\section{Exponential shielding of the contact field between thin fingers}

A Schottky contact set between grounded $p$-type fingers sees a field that falls exponentially with the depth of the fingers. This section derives the field at every point of the contact from a conformal map. At the centre of the contact the result is $E_0/\cosh(\pi d/s)$, which becomes $2E_0\exp(-\pi d/s)$ for deep fingers.

\subsection{Premises and conventions}

The contact is the plane $y=0$, and $y$ increases into the semiconductor. Fingers run from the contact down to $y=d$ at $x=\pm s/2,\pm 3s/2,\dots$, and they are long in the third direction, so that the potential $\phi$ depends on $x$ and $y$ alone. The premises are as follows.
\begin{enumerate}
\item The fingers have zero thickness. The spacing $s$ is then both the period of the array and the width of the opening.
\item Contact and fingers are equipotentials at the common potential $\phi=0$.
\item The semiconductor has a uniform scalar permittivity and contains no space charge in the region considered.
\item Far below the fingers the field is uniform, perpendicular to the contact and of magnitude $E_0$.
\item The potential has the period and the mirror symmetries of the array, and the field energy in each bounded part of a period is finite.
\end{enumerate}
The semiconductor is positive with respect to the contact, as in an $n$-type diode under reverse bias. The electric field $-\nabla\phi$ then points towards the contact. Its magnitude there is
\begin{equation}
E(x)=\left.\frac{\partial\phi}{\partial y}\right|_{y=0},
\end{equation}
because $\phi$ is constant along the contact. The scaled quantities
\begin{equation}
X=\frac{\pi x}{s},\qquad Y=\frac{\pi y}{s},\qquad Z=X+iY,\qquad a=\frac{\pi d}{s}
\end{equation}
are used throughout, with $z=x+iy$.

\subsection{The boundary-value problem in one period}

It suffices to treat the cell $|x|<s/2$, $y>0$. Below the tips, the lines $x=\pm s/2$ are mirror lines of the potential, so the normal derivative vanishes on them. The problem is therefore
\begin{align}
&\nabla^2\phi=0 && \text{in the cell},\label{eq:lap}\\
&\phi=0 && \text{on } y=0 \text{ and on } x=\pm s/2,\ 0<y<d,\label{eq:dir}\\
&\partial_x\phi=0 && \text{on } x=\pm s/2,\ y>d,\label{eq:neu}\\
&\partial_y\phi\to E_0,\quad \partial_x\phi\to 0 && \text{as } y\to\infty.\label{eq:far}
\end{align}

These conditions fix the potential. Let $\delta$ be the difference of two solutions. It satisfies \eqref{eq:lap}--\eqref{eq:neu}, and its gradient tends to zero as $y\to\infty$. For $y>d$, separation of variables with zero normal derivative on both sides leaves a constant, a term linear in $y$, and terms that grow or decay exponentially. The vanishing gradient removes the linear and growing terms. Hence $\delta$ tends to a constant and $\partial_y\delta$ decays exponentially. Green's identity, which the finite energy makes valid up to the tips, gives for the part of the cell above a depth $y_1>d$
\begin{equation}
\int_{y<y_1}|\nabla\delta|^2\,dx\,dy=\int_{-s/2}^{s/2}\delta\,\partial_y\delta\,\Big|_{y=y_1}dx .
\end{equation}
The other parts of the boundary contribute nothing, since either $\delta$ or its normal derivative vanishes there. As $y_1\to\infty$ the right-hand side tends to zero, so $\nabla\delta=0$ everywhere. Since $\delta=0$ on the contact, $\delta=0$ in the whole cell. Any function that meets the conditions is thus the potential sought.

\subsection{First map: from the cell to a half-plane}

The obstacle is the change of boundary condition at the tips, halfway along the straight sides of the cell. Two maps move this change to the corners of a new strip. The first is
\begin{equation}
u=\sin Z=\sin X\cosh Y+i\cos X\sinh Y .
\label{eq:first}
\end{equation}
For fixed $Y>0$, as $X$ runs from $-\pi/2$ to $\pi/2$, the point $u$ traces the upper half of an ellipse with semi-axes $\cosh Y$ and $\sinh Y$ and foci $\pm1$. As $Y$ runs through the positive numbers, these confocal half-ellipses cover the upper half-plane once. The map is therefore one-to-one from the cell onto the upper half-plane.

The boundary of the cell goes to the real axis:
\begin{itemize}
\item the contact, $Y=0$, goes to $-1\le u\le 1$;
\item the sides $X=\pm\pi/2$ go to $u=\pm\cosh Y$;
\item the tips, $Y=a$, go to $u=\pm k$ with
\begin{equation}
k=\cosh a=\cosh\frac{\pi d}{s}.
\end{equation}
\end{itemize}
All grounded parts together occupy the single interval $-k<u<k$. The mirror lines below the tips occupy $|u|>k$.

\subsection{Second map: from the half-plane to a uniform field}

Division by $k$ brings the tips to $\pm1$, the points which the corners of a half-strip reach under the sine. The inverse of the first map then carries the half-plane to a new half-strip:
\begin{equation}
\sin w=\frac{u}{k}=\frac{\sin Z}{\cosh a},\qquad |\operatorname{Re}w|<\frac{\pi}{2},\quad \operatorname{Im}w>0 .
\label{eq:second}
\end{equation}
The grounded interval becomes the base $\operatorname{Im}w=0$ of this strip, and the mirror lines become its sides $\operatorname{Re}w=\pm\pi/2$. In the new strip a uniform field satisfies both boundary conditions. This suggests
\begin{equation}
\phi=\operatorname{Im}\Omega,\qquad \Omega(z)=\frac{sE_0}{\pi}\,w=\frac{sE_0}{\pi}\arcsin\!\left(\frac{\sin(\pi z/s)}{\cosh(\pi d/s)}\right).
\label{eq:omega}
\end{equation}

Each condition is now verified. The function $\Omega$ is analytic in the cell, so its imaginary part is harmonic, which is \eqref{eq:lap}. On the contact and the fingers $w$ is real, which gives \eqref{eq:dir}. On the mirror lines $\operatorname{Re}\Omega$ is constant along $y$. The Cauchy--Riemann equation $\partial_x\operatorname{Im}\Omega=-\partial_y\operatorname{Re}\Omega$ then gives \eqref{eq:neu}. The condition at large depth requires the derivative of $\Omega$.

\subsection{The field in the cell}

The Cauchy--Riemann equations combine the two components of the gradient into
\begin{equation}
\frac{d\Omega}{dz}=\frac{\partial\phi}{\partial y}+i\,\frac{\partial\phi}{\partial x}.
\end{equation}
Differentiation of \eqref{eq:second} with respect to $z$ gives
\begin{equation}
\cos w\,\frac{dw}{dz}=\frac{\pi}{s}\,\frac{\cos Z}{\cosh a},\qquad
\cos w=\sqrt{1-\frac{\sin^2 Z}{\cosh^2 a}} .
\end{equation}
The root is the one with positive real part, since $\operatorname{Re}\cos w=\cos(\operatorname{Re}w)\cosh(\operatorname{Im}w)>0$ in the strip. With
\begin{equation}
\cosh^2 a-\sin^2 Z=\cos^2 Z+\sinh^2 a
\end{equation}
the derivative becomes
\begin{equation}
\frac{d\Omega}{dz}=\frac{E_0\cos Z}{\sqrt{\cos^2 Z+\sinh^2 a}} .
\label{eq:field}
\end{equation}

At large depth $|\cos Z|^2=\cos^2X+\sinh^2Y$ grows without bound for every $X$. The term $\sinh^2 a$ then drops out. Since $\operatorname{Re}\cos Z>0$ in the cell, the root tends to $+\cos Z$ in ratio, and $d\Omega/dz\to E_0$. This is \eqref{eq:far}.

The energy condition remains. At a tip $\cos^2 Z=-\sinh^2a$, and the quantity under the root has a simple zero there. At a small distance $r$ from the tip the field therefore grows as $r^{-1/2}$. The energy density grows as $1/r$, whose integral over the area element $r\,dr\,d\theta$ is finite. All conditions are met, and by uniqueness \eqref{eq:omega} is the potential. The divergence at the tip follows from the zero thickness of the fingers, so this model supplies no finite tip field.

\subsection{The field at the contact}

On the contact $Z=X$ is real, and \eqref{eq:field} reduces to
\begin{equation}
E(x)=\frac{E_0\cos(\pi x/s)}{\sqrt{\cos^2(\pi x/s)+\sinh^2(\pi d/s)}} .
\label{eq:profile}
\end{equation}
With $v=\cos^2(\pi x/s)$ the square of this field is $E_0^2\,v/(v+\sinh^2a)$, which increases with $v$. The field is thus largest at the centre of the contact, $x=0$, and falls to zero at the fingers. Its largest value is
\begin{equation}
E_{\mathrm c}=E(0)=\frac{E_0}{\cosh(\pi d/s)} .
\label{eq:centre}
\end{equation}
This holds for any ratio $d/s$. For $d=0$ it returns the unshielded field $E_0$.

Written with exponentials, the same result is
\begin{equation}
E_{\mathrm c}=\frac{2E_0\,e^{-\pi d/s}}{1+e^{-2\pi d/s}} .
\end{equation}
For deep fingers the denominator tends to one, and
\begin{equation}
E_{\mathrm c}\simeq 2E_0\,e^{-\pi d/s}.
\label{eq:asym}
\end{equation}
The relative excess of \eqref{eq:asym} over \eqref{eq:centre} is $e^{-2\pi d/s}$. When $d$ exceeds $s$, this excess is less than 0.19 per cent.

The two parts of \eqref{eq:asym} have separate origins. The decay length $s/\pi$ belongs to the channel: the function $\cos(\pi x/s)\sinh(\pi y/s)$ is the slowest-varying even harmonic function that vanishes on the contact and on both finger walls. Its amplitude is set at the open end. In the map this amplitude is the factor $1/k$, which is fixed by the image $\cosh a$ of the tips. For large $a$ this image tends to $e^{a}/2$ in ratio, and its reciprocal carries the prefactor 2.

Equation \eqref{eq:centre} can be solved for the depth which lowers the centre field to a prescribed value $E_{\mathrm c}<E_0$:
\begin{equation}
d=\frac{s}{\pi}\operatorname{arcosh}\frac{E_0}{E_{\mathrm c}} .
\end{equation}
In the regime of \eqref{eq:asym}, an added depth $(s/\pi)\ln 10$ lowers the field by a further factor of 10.

The exact centre field \eqref{eq:centre} is compared with its deep-finger form \eqref{eq:asym} in the figure, both divided by $E_0$ and plotted against $d/s$, the only parameter on which they depend. The exponential form starts at twice the exact value for $d=0$, and the two curves merge as the fingers deepen. At $d=s/2$ the excess is already down to 4.3 per cent.

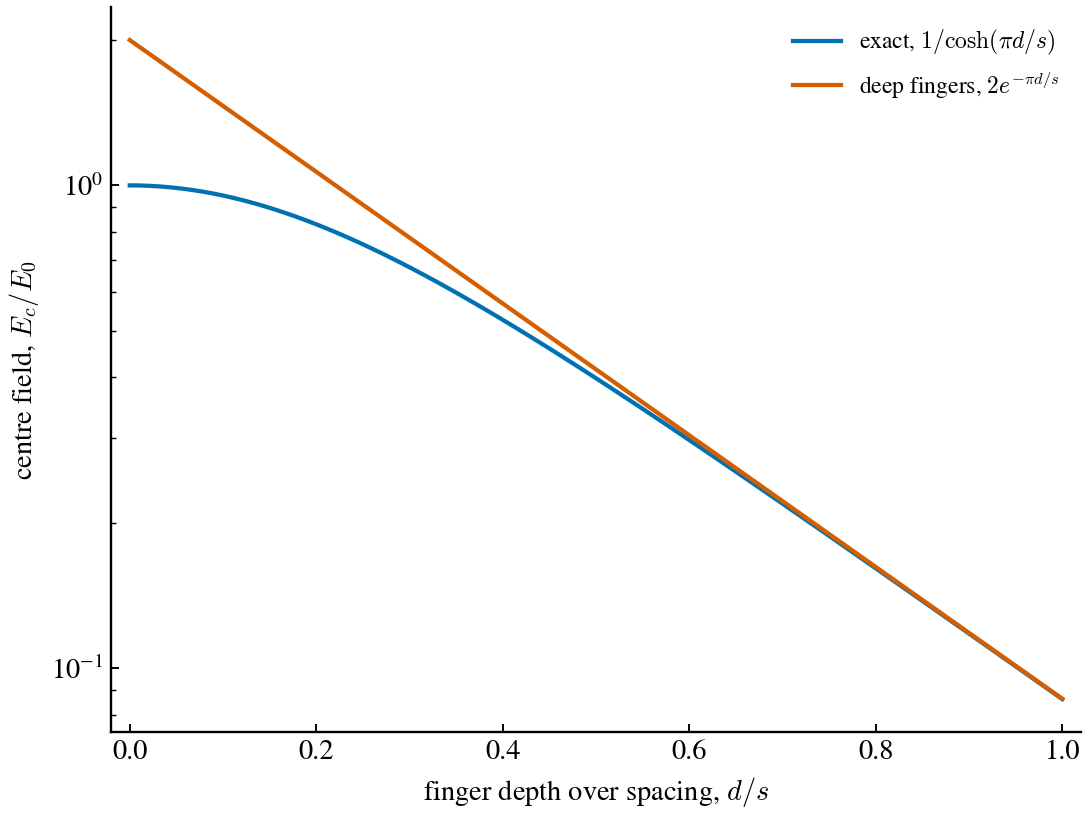

\subsection{Share of the flux and displacement of the ground plane}

The flux that reaches the contact follows from the change of $\operatorname{Re}\Omega$ along it, because $\partial_x\operatorname{Re}\Omega=\partial_y\phi$. At the ends of the contact $\sin w=\pm1/\cosh a$. Hence
\begin{equation}
\int_{-s/2}^{s/2}E(x)\,dx=\frac{2sE_0}{\pi}\arcsin\frac{1}{\cosh a}.
\end{equation}
The flux that enters the cell from below is $sE_0$. The fraction that ends on the contact is therefore
\begin{equation}
f=\frac{2}{\pi}\arcsin\frac{1}{\cosh(\pi d/s)},
\label{eq:fraction}
\end{equation}
and the remainder $1-f$ ends on the fingers. The fraction $f$ is also the mean contact field divided by $E_0$. For deep fingers the arcsine tends to its argument, so the mean field tends to $2/\pi$ times the centre field.

The fingers also shift the potential far below. On the centre line $\sin Z=i\sinh Y$, and \eqref{eq:omega} gives
\begin{equation}
\phi(0,y)=\frac{sE_0}{\pi}\operatorname{arsinh}\!\left(\frac{\sinh(\pi y/s)}{\cosh(\pi d/s)}\right).
\end{equation}
For large $v$, $\operatorname{arsinh}v$ approaches $\ln(2v)$, and $2\sinh Y$ approaches $e^{Y}$. Therefore
\begin{equation}
\phi(0,y)\to E_0\,(y-y_0),\qquad y_0=\frac{s}{\pi}\ln\cosh\frac{\pi d}{s}.
\label{eq:shift}
\end{equation}
The transverse field vanishes at large depth, so the same limit holds for every $x$. Seen from far below, contact and fingers act as one grounded plane at depth $y_0$. For deep fingers $y_0\to d-(s/\pi)\ln2$, a plane slightly above the tips on the scale of $s$.

\subsection{Unequal permittivities along the two axes}

The premise of a scalar permittivity can be relaxed. Let the principal axes of the permittivity lie along $x$ and $y$, with values $\varepsilon_x$ and $\varepsilon_y$. The potential then obeys
\begin{equation}
\varepsilon_x\,\partial_x^2\phi+\varepsilon_y\,\partial_y^2\phi=0 .
\end{equation}
With $g=\sqrt{\varepsilon_x/\varepsilon_y}$ and $\eta=gy$ this becomes Laplace's equation in $x$ and $\eta$. The fingers reach to $\eta=gd$, and the distant derivative is $\partial_\eta\phi=E_0/g$. Equation \eqref{eq:centre} gives $\partial_\eta\phi$ at the contact centre, and multiplication by $g$ returns $\partial_y\phi$:
\begin{equation}
E_{\mathrm c}=\frac{E_0}{\cosh(\pi g d/s)} .
\end{equation}
The anisotropy enters through the effective depth $gd$ alone.

\subsection{The part played by the absence of space charge}

Suppose that the channel between the fingers holds a uniform charge density $\rho=qN$ of ionised donors, where $q$ is the elementary charge and $N$ the donor density. With scalar permittivity $\varepsilon$, the potential there obeys $\nabla^2\phi=-\rho/\varepsilon$. Let $\psi$ be the bounded solution of this equation in a channel of infinite depth, with $\psi=0$ on the contact and the walls. With $q_m=(2m+1)\pi/s$ it is
\begin{equation}
\psi=\frac{\rho}{2\varepsilon}\left(\frac{s^2}{4}-x^2\right)-\sum_{m=0}^{\infty}c_m\cos(q_mx)\,e^{-q_my},
\qquad c_m=\frac{4\rho s^2}{\pi^3\varepsilon}\,\frac{(-1)^m}{(2m+1)^3}.
\end{equation}
The first term satisfies Poisson's equation and vanishes on the walls. The $c_m$ are its Fourier coefficients, so the sum cancels it on the contact. The field of $\psi$ at the contact centre is
\begin{equation}
E_\rho=\sum_{m=0}^{\infty}c_mq_m=\frac{4G}{\pi^2}\,\frac{\rho s}{\varepsilon},\qquad
G=\sum_{m=0}^{\infty}\frac{(-1)^m}{(2m+1)^2}=\int_0^1\frac{\arctan t}{t}\,dt .
\label{eq:rho}
\end{equation}

In the finite channel, $\phi-\psi$ is harmonic and vanishes on the contact and the walls. It is a sum of terms $\cos(q_mx)\sinh(q_my)/\sinh(q_md)$, each weighted by its Fourier coefficient $B_m$ at the mouth $y=d$. The total field at the contact centre is thus
\begin{equation}
E(0)=E_\rho+\sum_{m=0}^{\infty}\frac{B_m\,q_m}{\sinh(q_md)} .
\end{equation}
For bounded potentials at the mouth the sum vanishes as $d$ grows, while $E_\rho$ does not depend on $d$. Exponential shielding acts on the field that enters through the mouth. The premise of a charge-free channel removes $E_\rho$. The density at which $E_\rho$ equals the shielded field \eqref{eq:centre} is
\begin{equation}
N^*=\frac{\pi^2\,\varepsilon\,E_{\mathrm c}}{4G\,q\,s},
\label{eq:nstar}
\end{equation}
and for any other density $E_\rho/E_{\mathrm c}=N/N^*$.

\subsection{Illustration: a 4H-SiC trench junction-barrier diode}

Consider a model of a 4H-SiC trench junction-barrier diode with finger spacing $s=$ 1.5~$\mu$m and finger depth $d=$ 2~$\mu$m. The uniform field far below the fingers is assumed to be $E_0=$ 2 × 10⁶~V/cm, and the relative permittivity, needed for $N^*$ alone, is assumed to be the scalar 10. The results are those of the model.

The exponent is $\pi d/s=$ 4.19. Equation \eqref{eq:centre} gives a centre field of 60645~V/cm, and the exponential form \eqref{eq:asym} gives 60658~V/cm. The excess of the second over the first is 0.023 per cent. The centre of the contact thus carries 3.03 per cent of the field far below.

By \eqref{eq:fraction}, 1.93 per cent of the flux ends on the contact, and the fingers take the rest. By \eqref{eq:shift}, the equivalent grounded plane lies 1.67 $\mu$m below the contact. In the exponential regime, each further factor of 10 in shielding costs 1.10 $\mu$m of finger depth at this spacing.

Equation \eqref{eq:nstar} gives $N^*=$ 6.0 × 10¹⁵~cm$^{-3}$. At one tenth of this donor density between the fingers, the depth-independent field $E_\rho$ is one tenth of the shielded field $E_{\mathrm c}$.